# Error bound for an equilibrium constant extrapolated at constant enthalpy

An equilibrium constant $K$ can be carried from a reference temperature $T_0$ to another temperature $T$ by keeping the reaction enthalpy and entropy at their values at $T_0$. The error of this step comes from the reaction heat capacity $\Delta C_p$. If $|\Delta C_p|\le C_m$ between $T_0$ and $T$, the error in $\ln K$ is at most

$$
B=\frac{C_m}{R}\left[\ln\frac{T}{T_0}-1+\frac{T_0}{T}\right],
$$

and no smaller bound follows from the same information. This page derives the bound, shows when it is attained, and uses it to choose a reference temperature.

## Premises and conventions

1. The reaction equation is fixed. All reaction quantities refer to one mole of reaction as written: products count positive, reactants negative.
2. The standard pressure $p^\circ$ is the same at all temperatures. The standard state of a gas is the ideal gas at $p^\circ$, and that of a solid is the pure solid at $p^\circ$. The symbols $\Delta H$, $\Delta S$, $\Delta G$ and $\Delta C_p$ denote standard reaction quantities.
3. No substance in the reaction changes phase between $T_0$ and $T$. The section on phase transitions lifts this premise.
4. $\Delta C_p$ is piecewise continuous between $T_0$ and $T$, and $|\Delta C_p|\le C_m$ there, with $C_m>0$.
5. The values $\Delta H_0=\Delta H(T_0)$ and $\Delta S_0=\Delta S(T_0)$ are known without error. The bound therefore covers the extrapolation, not errors in the reference data.

Both temperatures are positive, and $T$ may lie above or below $T_0$. The extrapolated constant $K_\mathrm{ext}$ and the error $\delta$ are defined by

$$
\ln K_\mathrm{ext}(T)=-\frac{\Delta H_0}{RT}+\frac{\Delta S_0}{R},
\qquad
\delta(T)=\ln K(T)-\ln K_\mathrm{ext}(T).
$$

A positive $\delta$ means that the extrapolation gives too small a $K$.

## Step 1: the error as a weighted integral

The equilibrium constant follows from $\Delta G=\Delta H-T\Delta S$:

$$
\ln K(T)=-\frac{\Delta G(T)}{RT}=-\frac{\Delta H(T)}{RT}+\frac{\Delta S(T)}{R}.
$$

At constant pressure, $d\Delta H/dT=\Delta C_p$ and $d\Delta S/dT=\Delta C_p/T$. Without phase changes, $\Delta H$ and $\Delta S$ have no jumps, so integration from $T_0$ gives

$$
\Delta H(T)=\Delta H_0+\int_{T_0}^{T}\Delta C_p(s)\,ds,
\qquad
\Delta S(T)=\Delta S_0+\int_{T_0}^{T}\frac{\Delta C_p(s)}{s}\,ds.
$$

Here $s$ is a temperature used as integration variable. Inserting both into $\ln K$ and subtracting $\ln K_\mathrm{ext}$ removes $\Delta H_0$ and $\Delta S_0$:

$$
\delta(T)=-\frac{1}{RT}\int_{T_0}^{T}\Delta C_p(s)\,ds+\frac1R\int_{T_0}^{T}\frac{\Delta C_p(s)}{s}\,ds.
$$

The factor $1/T$ does not depend on $s$, so the two integrals combine:

$$
\delta(T)=\frac1R\int_{T_0}^{T}\Delta C_p(s)\left(\frac1s-\frac1T\right)ds.
$$

## Step 2: the weight has one sign

For $T>T_0$, every $s$ in the interval satisfies $s\le T$, so $1/s-1/T\ge0$.

For $T<T_0$, reversing the limits changes the sign of the integral:

$$
\delta(T)=\frac1R\int_{T}^{T_0}\Delta C_p(s)\left(\frac1T-\frac1s\right)ds.
$$

Now $s\ge T$, so this bracket is also nonnegative. Both cases take the common form

$$
\delta(T)=\frac1R\int_I\Delta C_p(s)\,w(s)\,ds,
\qquad
w(s)=\left|\frac1s-\frac1T\right|,
$$

where $I$ is the interval between the two temperatures, traversed upwards. The weight vanishes at $s=T$ and is largest at $s=T_0$. Heat capacity near the reference temperature therefore counts most: it changes $\Delta H$ and $\Delta S$ over the whole remaining path.

## Step 3: integrating the weight

For $T>T_0$,

$$
\int_{T_0}^{T}\left(\frac1s-\frac1T\right)ds
=\ln\frac{T}{T_0}-\frac{T-T_0}{T}
=\ln\frac{T}{T_0}-1+\frac{T_0}{T}.
$$

For $T<T_0$,

$$
\int_{T}^{T_0}\left(\frac1T-\frac1s\right)ds
=\frac{T_0-T}{T}-\ln\frac{T_0}{T}
=\ln\frac{T}{T_0}-1+\frac{T_0}{T}.
$$

The same expression holds in both directions. With the temperature ratio $x=T/T_0$, define

$$
\varphi(x)=\ln x-1+\frac1x,
\qquad\text{so that}\qquad
\int_I w(s)\,ds=\varphi(T/T_0).
$$

As the integral of a nonnegative weight, $\varphi$ is nonnegative. It vanishes at $x=1$ and is positive at every other $x>0$.

## Step 4: the bound

The absolute value of an integral is at most the integral of the absolute value. Since $w\ge0$ and $|\Delta C_p|\le C_m$,

$$
|\delta(T)|\le\frac1R\int_I|\Delta C_p(s)|\,w(s)\,ds
\le\frac{C_m}{R}\int_I w(s)\,ds
=\frac{C_m}{R}\,\varphi(T/T_0)=B.
$$

This is the stated result. In terms of $K$ itself,

$$
e^{-B}\le\frac{K(T)}{K_\mathrm{ext}(T)}\le e^{B}.
$$

If the reaction equation is multiplied by a positive factor, then $\Delta C_p$, $C_m$, $\ln K$ and $B$ are all multiplied by that factor. The value of $C_m$ must therefore belong to the same equation as $K$.

## Step 5: the bound is sharp

Take $\Delta C_p(s)=C_m$ throughout the interval. This profile satisfies the premises, and the weighted integral gives $\delta=+B$. The profile $\Delta C_p(s)=-C_m$ gives $\delta=-B$. Any bound that holds for all profiles permitted by the premises must cover these two, so it cannot be smaller than $B$.

These two profiles are also the only ones that attain the bound when $T\ne T_0$, apart from values at isolated points. To see this, suppose $\delta=+B$. Then

$$
0=R(B-\delta)=\int_I\left[C_m-\Delta C_p(s)\right]w(s)\,ds.
$$

The integrand is nonnegative, and $w(s)>0$ for $s\ne T$. If $\Delta C_p$ were smaller than $C_m$ at a point of continuity inside the interval, the integrand would be positive in a neighbourhood of that point and the integral could not vanish. Hence $\Delta C_p=C_m$ at every interior point of continuity. The case $\delta=-B$ follows by replacing $\Delta C_p$ with $-\Delta C_p$.

## Using lower and upper limits

Suppose separate limits $C_1\le\Delta C_p\le C_2$ are known. Multiplying by the nonnegative weight and integrating gives

$$
\frac{C_1}{R}\varphi(T/T_0)\le\delta(T)\le\frac{C_2}{R}\varphi(T/T_0).
$$

The sign of $\delta$ is thus fixed whenever $C_1$ and $C_2$ have the same sign. Adding the midpoint correction

$$
\frac{C_1+C_2}{2R}\,\varphi(T/T_0)
$$

to $\ln K_\mathrm{ext}$ leaves an error of magnitude at most

$$
\frac{C_2-C_1}{2R}\,\varphi(T/T_0).
$$

## Behaviour near the reference temperature

Let $u=(T-T_0)/T_0$, so that $x=1+u$. Because $\varphi(1)=0$ and

$$
\varphi'(x)=\frac1x-\frac1{x^2}=\frac{x-1}{x^2},
$$

integration from $1$ to $1+u$ gives

$$
\varphi(1+u)=\int_0^u\frac{v}{(1+v)^2}\,dv=\frac{u^2}{2}-\frac{2u^3}{3}+O(u^4).
$$

The series follows from $v/(1+v)^2=v-2v^2+O(v^3)$. The bound therefore starts with a quadratic term:

$$
B=\frac{C_m}{2R}\left(\frac{T-T_0}{T_0}\right)^2+O\!\left((T-T_0)^3\right).
$$

There is no linear term because the extrapolation reproduces both the value and the slope of $\ln K$ at $T_0$. Where $\Delta C_p$ is continuous, differentiating $\ln K$ gives

$$
\frac{d\ln K}{dT}
=\frac{\Delta H}{RT^2}-\frac{\Delta C_p}{RT}+\frac{\Delta C_p}{RT}
=\frac{\Delta H}{RT^2},
$$

while the extrapolation has slope $\Delta H_0/(RT^2)$. The two slopes agree at $T_0$.

The integral also gives limits at finite distance. For $u>0$, the factor $1/(1+v)^2$ lies between $1/(1+u)^2$ and $1$, hence

$$
\frac12\left(\frac{T-T_0}{T}\right)^2<\varphi(T/T_0)<\frac12\left(\frac{T-T_0}{T_0}\right)^2
\qquad(T>T_0).
$$

For $-1<u<0$, the same factor lies between $1$ and $1/(1+u)^2$, and both inequalities reverse. The quadratic term alone therefore overestimates the bound on heating and underestimates it on cooling.

## Choosing the reference temperature

Let $K$ be needed throughout a range $T_a\le T\le T_b$, with $|\Delta C_p|\le C_m$ in the whole range. Let the reference temperature $T_0$ be free to lie anywhere in it. For fixed $T_0$, the sign of $\varphi'$ shows that $\varphi(T/T_0)$ falls as $T$ rises to $T_0$ and grows beyond it. The largest bound in the range therefore occurs at $T_a$ or at $T_b$.

For a fixed target temperature $T$,

$$
\frac{\partial}{\partial T_0}\varphi(T/T_0)=\frac1T-\frac1{T_0}.
$$

Raising $T_0$ within the range thus lowers the bound at $T_b$ and raises the bound at $T_a$. The larger of the two is smallest where they are equal:

$$
\ln\frac{T_b}{T_0}-1+\frac{T_0}{T_b}=\ln\frac{T_a}{T_0}-1+\frac{T_0}{T_a}.
$$

The terms in $\ln T_0$ cancel, which leaves a linear equation for $T_0$. Its solution is

$$
T_0^*=\frac{T_aT_b}{T_b-T_a}\,\ln\frac{T_b}{T_a}.
$$

This temperature lies inside the range. At $T_0=T_a$ the bound is zero at $T_a$ and positive at $T_b$, at $T_0=T_b$ the order is reversed, and both bounds vary continuously in between.

## If a phase transition lies in the interval

Let one substance undergo a first-order transition at $T_t$, strictly between $T_0$ and $T$. Let $L$ be the jump of $\Delta H$ when the transition is crossed on heating. For a product, $L$ is its stoichiometric coefficient times its molar transition enthalpy. For a reactant, the sign is reversed. The two phases have equal molar Gibbs energies at $T_t$, so $\Delta G$ is continuous there and $\Delta S$ jumps by $L/T_t$.

For $T>T_0$, the jumps add $L$ to $\Delta H(T)$ and $L/T_t$ to $\Delta S(T)$. For $T<T_0$, they subtract the same amounts. In both cases the additional error is

$$
\delta_t=\frac{L}{R}\left|\frac1{T_t}-\frac1T\right|.
$$

The triangle inequality then gives

$$
|\delta(T)|\le\frac{C_m}{R}\,\varphi(T/T_0)+\frac{|L|}{R}\left|\frac1{T_t}-\frac1T\right|.
$$

The second term does not contain $C_m$. A limit on the heat capacities of the separate phases therefore does not cover a transition, and the latent contribution must be added.

## Numerical illustration: TiN formation

Consider the deposition reaction

$$
\mathrm{TiCl_4(g)}+2\,\mathrm{H_2(g)}+\tfrac12\,\mathrm{N_2(g)}\rightleftharpoons\mathrm{TiN(s)}+4\,\mathrm{HCl(g)}.
$$

The enthalpy and entropy at $T_0$ = 1000 K are used to extrapolate $K$ to $T$ = 1500 K. The model assumes that TiN stays in one solid phase in this interval. The gases have ideal-gas standard states throughout, so premise 3 holds. The limit on the reaction heat capacity is an assumed model parameter, $C_m$ = 10 J/(mol K), per mole of reaction as written. The numbers below are results of this model.

**The bound.** The temperature factor is $\varphi(T/T_0)$ = 0.0721, which gives

$B$ = 0.0868.

The true constant $K$ thus lies between 0.917 and 1.09 times the extrapolated one.

**Effect on the equilibrium pressure.** For ideal gases and pure TiN with activity 1,

$$
K=\frac{(p_\mathrm{HCl}/p^\circ)^4}{(p_\mathrm{TiCl_4}/p^\circ)\,(p_\mathrm{H_2}/p^\circ)^2\,(p_\mathrm{N_2}/p^\circ)^{1/2}}.
$$

At fixed partial pressures of the three reactants, the equilibrium pressure of HCl is proportional to $K^{1/4}$. Its extrapolated value is therefore wrong by at most a factor $e^{B/4}$ = 1.022 in either direction.

**A profile with zero mean.** Let $\Delta C_p$ fall linearly from $+C_m$ at $T_0$ to $-C_m$ at $T$. Its integral over the interval vanishes, so $\Delta H(T)=\Delta H_0$ and the entropy term alone remains:

$$
\delta=\frac1R\int_{T_0}^{T}\frac{\Delta C_p(s)}{s}\,ds
=\frac{C_m}{R}\left[\frac{T+T_0}{T-T_0}\ln\frac{T}{T_0}-2\right].
$$

This gives $\delta$ = 0.0329. The error is positive although the mean heat capacity is zero, because the positive values lie near $T_0$, where the weight is larger.

**A better reference temperature.** If $K$ is needed throughout the range from 1000 K to 1500 K and the reference may be chosen freely, the optimum is $T_0^*$ = 1216 K. The largest bound in the range then falls from 0.0868 to 0.0247, with the same assumed $C_m$.

With the reference at $T_0^*$, the bound is equally large at both ends of the range. The curves show $B$ against the target temperature $T$ for this reference and for references at 1000 K and 1500 K, with $C_m$ = 10 J/(mol K) held fixed. A reference at either end makes the bound vanish there, but leaves a larger maximum at the opposite end.

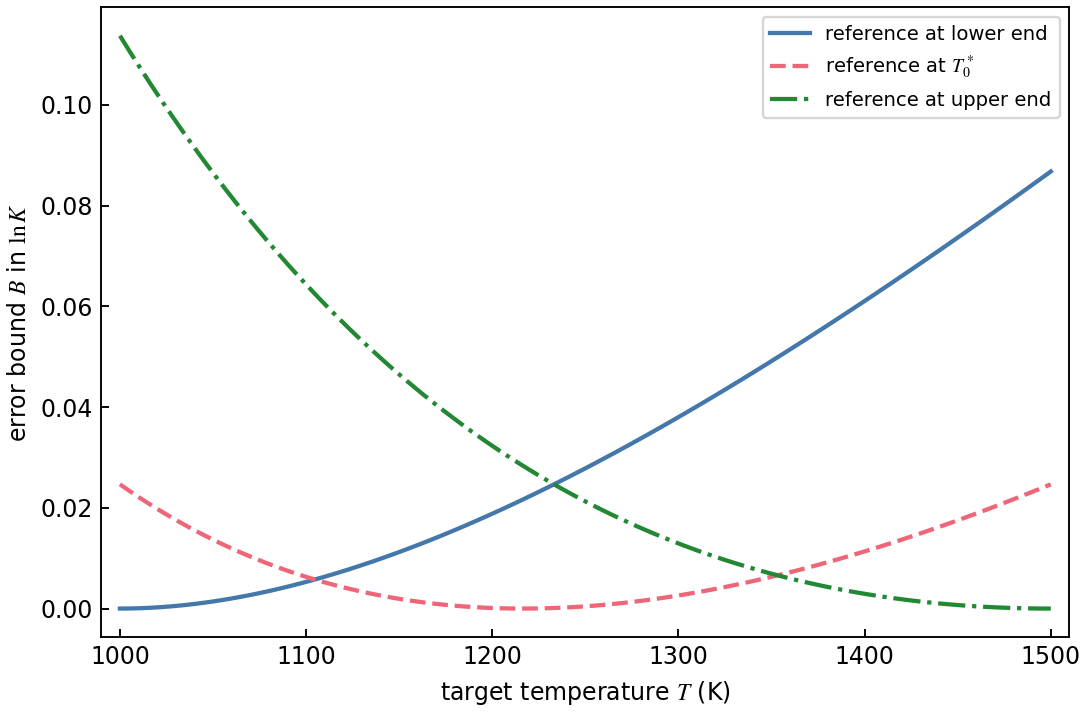

